Dose curves for the deep hole are done: depth 200 times diameter, gas diffusing by wall hits alone, each site taking one molecule for good. $\Phi$ is the number of molecules per area that a flat surface at the mouth would receive, $K_0$ the number of sites per area. A hit sticks with probability $s_0$ times the fraction of sites still empty.

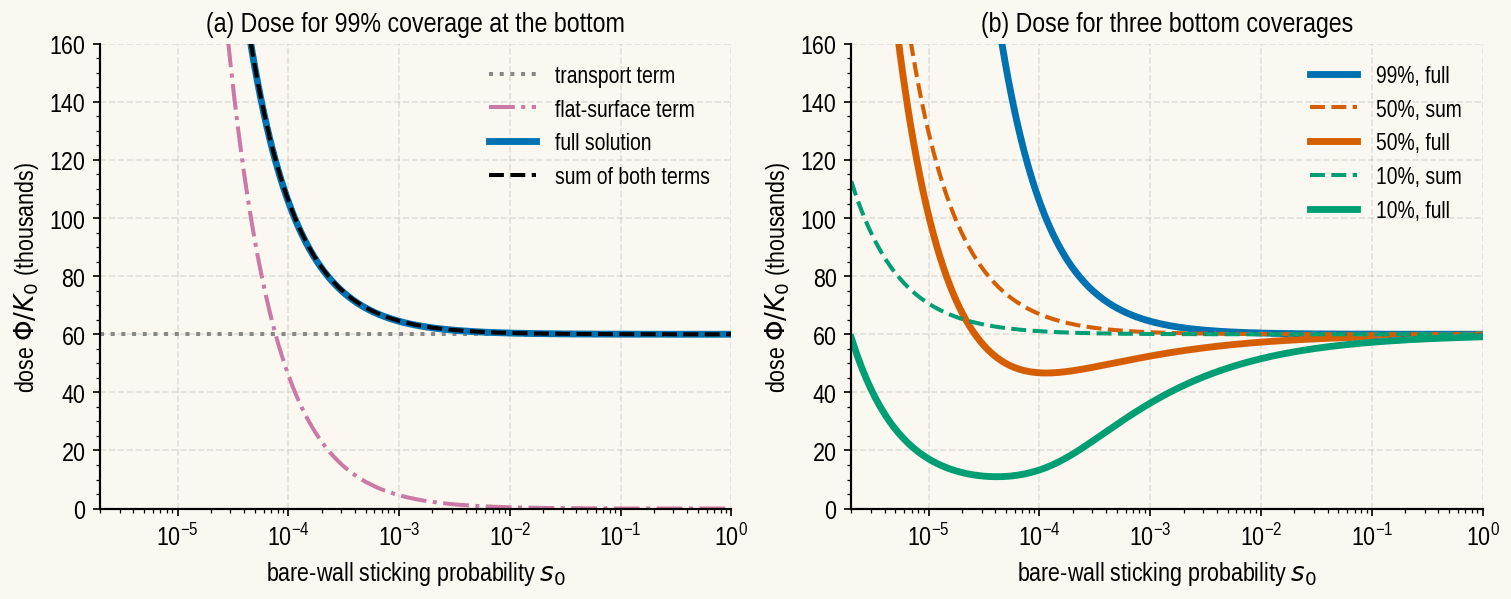

**Panel (a), one curve at a time.** The dotted line is the cost of getting molecules down the hole while the whole wall fills: $\tfrac32\cdot200^2=60\,000$, with no $s_0$ in it. The pink curve is what a flat surface would need for the same coverage, $\ln(100)/s_0$. Where they cross, transport and slow sticking cost the same. Add them and the black dashes lie right on the blue full solution.

**Panel (b).** Same recipe for weaker targets, and the solid curves drop away from their dashes. The teal pair is furthest apart. Something in the sum is being overcharged.

**Idea.** The 60 000 pays for a *full* wall. If the bottom only has to reach 10%, much of the wall may still be empty when the pulse stops, and those sites should be refunded. A site's share of the transport bill grows in proportion to its depth, since its molecule has to diffuse that far.

**Quick test at the left edge.** At $s_0=2\times10^{-6}$ a molecule needs about 500 000 hits to stick on bare wall, but only about 60 000 to wander from the bottom back out. So it samples the whole hole first, and coverage should be nearly the same at every depth. Then the refund is simply the empty fraction of the bill:

$$0.9\times60=54\ \text{thousand}.$$

Teal dashes minus teal solid, read at the edge: $113-59=54$. Good.

For 50% the same argument gives $0.5\times60=30$ thousand. Checked with a ruler on the orange pair at $10^{-5}$: it fits.

For 99% it gives 0.6 thousand, which disappears inside the thickness of the blue line. That is also the ceiling at any $s_0$, because the bottom is always the emptiest place. So panel (a) agrees so well because a 99% target leaves almost nothing to refund.

**What about the dip?** The teal minimum sits near $s_0=4\times10^{-5}$, at a dose of 11 thousand. The flat-surface part there is

$$\frac{\ln(1/0.9)}{4\times10^{-5}}\approx2.6\ \text{thousand},$$

leaving 8.4 for transport. And $8.4/60=0.14$: the wall is 14% full on a depth-weighted average, with the bottom at 10%. That average can never drop below the bottom's 10%, so transport always costs at least 6 thousand. Going further left can therefore save at most 2.4 thousand, while merely halving $s_0$ adds another 2.6 to the flat-surface part. Go right and the upper wall fills long before the bottom gets its 10%, so the transport bill climbs back towards 60.